## Appendix. Harmonic frequencies of linear symmetric XY₂: a model of CS₂

### Problem

Model CS₂ as three point masses Y–X–Y (X = C, Y = S) with a linear equilibrium geometry and equal bond lengths $r$. The molecule does not rotate, and its displacements are small enough for the potential energy to be taken as quadratic:

$$V=\frac{1}{2}f_r(\Delta r_1^2+\Delta r_2^2)+f_{rr}\,\Delta r_1\Delta r_2+\frac{1}{2}f_\alpha(\alpha_x^2+\alpha_y^2).$$

Here $\Delta r_1$ and $\Delta r_2$ are the bond extensions. The angles $\alpha_x$ and $\alpha_y$, in radians, are the departures of the bond angle from $\pi$ in two perpendicular planes through the molecular axis. Stability requires $f_r>|f_{rr}|$ and $f_\alpha>0$.

The following values are assumed parameters, so all results belong to the model. In the Born–Oppenheimer approximation they are the same for every isotopologue.

| Assumed parameter | Value |
|---|---|
| Stretching constant $f_r$ | 750 N/m |
| Stretch–stretch coupling $f_{rr}$ | 60 N/m |
| Bending constant $f_\alpha$ | 6.0 × 10⁻¹⁹ J |
| Bond length $r$ | 0.155 nm |

The given masses are 12 amu for ¹²C, 13.003 amu for ¹³C, 31.972 amu for ³²S and 33.968 amu for ³⁴S.

(a) Derive the harmonic frequencies in closed form.

(b) Evaluate the wavenumbers of ¹²C³²S₂.

(c) Find the ratio of the two stretching wavenumbers, with and without $f_{rr}$.

(d) Find the isotope ratios and wavenumbers of ¹³C³²S₂ and ¹²C³⁴S₂.

### Solution

**(a) Closed frequencies.** Place atoms 1 (Y), 2 (X) and 3 (Y) at $-r$, $0$ and $r$ on the $z$ axis, and call their displacements $x_i,y_i,z_i$. To first order,

$$\Delta r_1=z_2-z_1,\qquad \Delta r_2=z_3-z_2.$$

In the $xz$ plane the bonds tilt by $(x_2-x_1)/r$ and $(x_3-x_2)/r$, and $\alpha_x$ is the second tilt minus the first. The same holds in the $yz$ plane. Define the symmetric stretch $S_1$, the two bends $S_{2x}$ and $S_{2y}$, and the antisymmetric stretch $S_3$:

$$S_1=\frac{\Delta r_1+\Delta r_2}{\sqrt2}=\frac{z_3-z_1}{\sqrt2},\qquad S_3=\frac{\Delta r_1-\Delta r_2}{\sqrt2}=\frac{2z_2-z_1-z_3}{\sqrt2},$$

$$S_{2x}=\alpha_x=\frac{x_1-2x_2+x_3}{r},\qquad S_{2y}=\alpha_y=\frac{y_1-2y_2+y_3}{r}.$$

The potential becomes a sum of squares,

$$V=\frac{1}{2}\left[(f_r+f_{rr})S_1^2+f_\alpha(S_{2x}^2+S_{2y}^2)+(f_r-f_{rr})S_3^2\right].$$

Write this as $V=\frac{1}{2}\sum_kF_kS_k^2$, with $S_k=\sum_iB_{ki}q_i$, where $q_i$ runs over the nine Cartesian displacements. With the reciprocal masses $\mu_i=1/m_i$, Newton's equations are

$$\ddot q_i=-\mu_i\sum_lB_{li}F_lS_l. \tag{1}$$

Multiplying by $B_{ki}$ and summing over $i$ gives

$$\ddot S_k=-\sum_lG_{kl}F_lS_l,\qquad G_{kl}=\sum_i\mu_iB_{ki}B_{li}.$$

The diagonal elements, with $G_{22}$ standing for either bend, are

$$G_{11}=\mu_Y,\qquad G_{22}=\frac{2\mu_Y+4\mu_X}{r^2},\qquad G_{33}=\mu_Y+2\mu_X.$$

The element $G_{13}=(\mu_Y-\mu_Y)/2$ vanishes because the end masses are equal. The other off-diagonal elements vanish because the coordinates concerned share no Cartesian displacement. Each $S_k$ therefore oscillates independently, with squared angular frequency $\lambda_k=G_{kk}F_k$:

$$\boxed{\begin{aligned}\lambda_1&=(f_r+f_{rr})\,\mu_Y,\\ \lambda_2&=\frac{2f_\alpha}{r^2}\,(\mu_Y+2\mu_X),\\ \lambda_3&=(f_r-f_{rr})(\mu_Y+2\mu_X).\end{aligned}} \tag{2}$$

The bend is doubly degenerate. The remaining five degrees of freedom, three translations and two rotations, leave all $S_k$ zero and have zero frequency.

**(b) Wavenumbers.** For ¹²C³²S₂ the mass factors are $\mu_Y$ = 1.884 × 10²⁵ kg⁻¹ and $\mu_Y+2\mu_X$ = 1.192 × 10²⁶ kg⁻¹. The bending factor is $2f_\alpha/r^2$ = 49.95 N/m. Equation (2) gives

- $\lambda_1$ = (810 N/m)(1.884 × 10²⁵ kg⁻¹) = 1.526 × 10²⁸ s⁻²,
- $\lambda_2$ = (49.95 N/m)(1.192 × 10²⁶ kg⁻¹) = 5.954 × 10²⁷ s⁻²,
- $\lambda_3$ = (690 N/m)(1.192 × 10²⁶ kg⁻¹) = 8.225 × 10²⁸ s⁻².

The wavenumbers $\tilde\nu_k=\sqrt{\lambda_k}/(2\pi c)$, with $c$ the speed of light, are $\tilde\nu_1$ = 655.7 cm⁻¹, $\tilde\nu_2$ = 409.6 cm⁻¹ and $\tilde\nu_3$ = 1522.5 cm⁻¹.

**(c) Stretching ratio.** Dividing $\lambda_3$ by $\lambda_1$ and taking the root gives

$$\frac{\tilde\nu_3}{\tilde\nu_1}=\sqrt{\frac{f_r-f_{rr}}{f_r+f_{rr}}}\,\sqrt{1+2\frac{m_Y}{m_X}}. \tag{3}$$

For $f_{rr}=0$ the force constants cancel, leaving $\sqrt{1+2(m_Y/m_X)}$ = 2.516. The assumed positive coupling raises $\tilde\nu_1$ and lowers $\tilde\nu_3$, which reduces the ratio to 2.322.

**(d) Isotope ratios.** Let primes mark an isotopologue whose two end masses are again equal. The force constants and $r$ cancel from each ratio $\lambda_k'/\lambda_k$, so

$$\frac{\tilde\nu_1'}{\tilde\nu_1}=\sqrt{\frac{m_Y}{m_Y'}},\qquad \frac{\tilde\nu_2'}{\tilde\nu_2}=\frac{\tilde\nu_3'}{\tilde\nu_3}=\rho=\sqrt{\frac{\mu_Y'+2\mu_X'}{\mu_Y+2\mu_X}}. \tag{4}$$

The bend and the antisymmetric stretch thus have the same isotope ratio for any $f_{rr}$ in the stable range, and $\tilde\nu_1$ is independent of the central mass. Equation (4) gives:

| Species | $\tilde\nu_1'/\tilde\nu_1$ | $\rho$ | $\tilde\nu_1$ (cm⁻¹) | $\tilde\nu_2$ (cm⁻¹) | $\tilde\nu_3$ (cm⁻¹) |
|---|---|---|---|---|---|
| ¹²C³²S₂ | 1 | 1 | 655.7 | 409.6 | 1522.5 |
| ¹³C³²S₂ | 1 | 0.9670 | 655.7 | 396.1 | 1472.3 |
| ¹²C³⁴S₂ | 0.9702 | 0.9953 | 636.2 | 407.7 | 1515.5 |

The common ratio reflects a common pattern of motion. By Eq. (1), the amplitudes in mode $k$ are proportional to $\mu_iB_{ki}$. For both the bend and the antisymmetric stretch they stand as $\mu_Y:-2\mu_X:\mu_Y$, across the axis in one case and along it in the other. The central atom therefore carries the fraction

$$w=\frac{2\mu_X}{\mu_Y+2\mu_X}$$

of the kinetic energy in either mode. Differentiating Eq. (2), with both end masses varied together, gives for either of these modes

$$\frac{\partial\ln\tilde\nu_k}{\partial\ln m_X}=-\frac{w}{2},\qquad \frac{\partial\ln\tilde\nu_k}{\partial\ln m_Y}=-\frac{1-w}{2}.$$

For ¹²C³²S₂, $w$ = 0.842, so these two modes are 5.33 times as sensitive to a small fractional change in the carbon mass as to the same fractional change in both sulfur masses.

The central mass $m_X$ is varied in the plot, which shows the three wavenumbers from Eq. (2) with $m_Y$ = 31.972 amu and with the force constants and $r$ held at their assumed values. The symmetric stretch leaves the central atom at rest and stays at 655.7 cm⁻¹. The antisymmetric stretch and the bend both fall as $m_X$ grows, keeping the fixed ratio $\tilde\nu_3/\tilde\nu_2$ = 3.72 because they share the mass factor $\mu_Y+2\mu_X$.

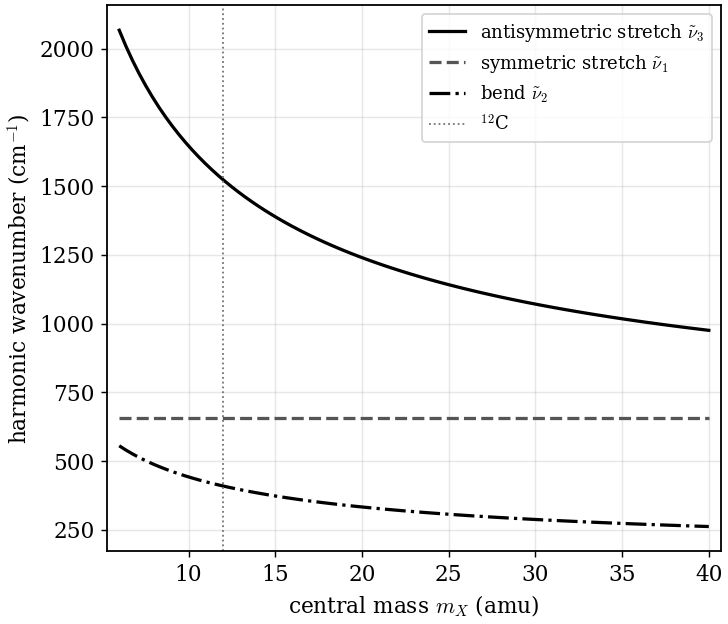

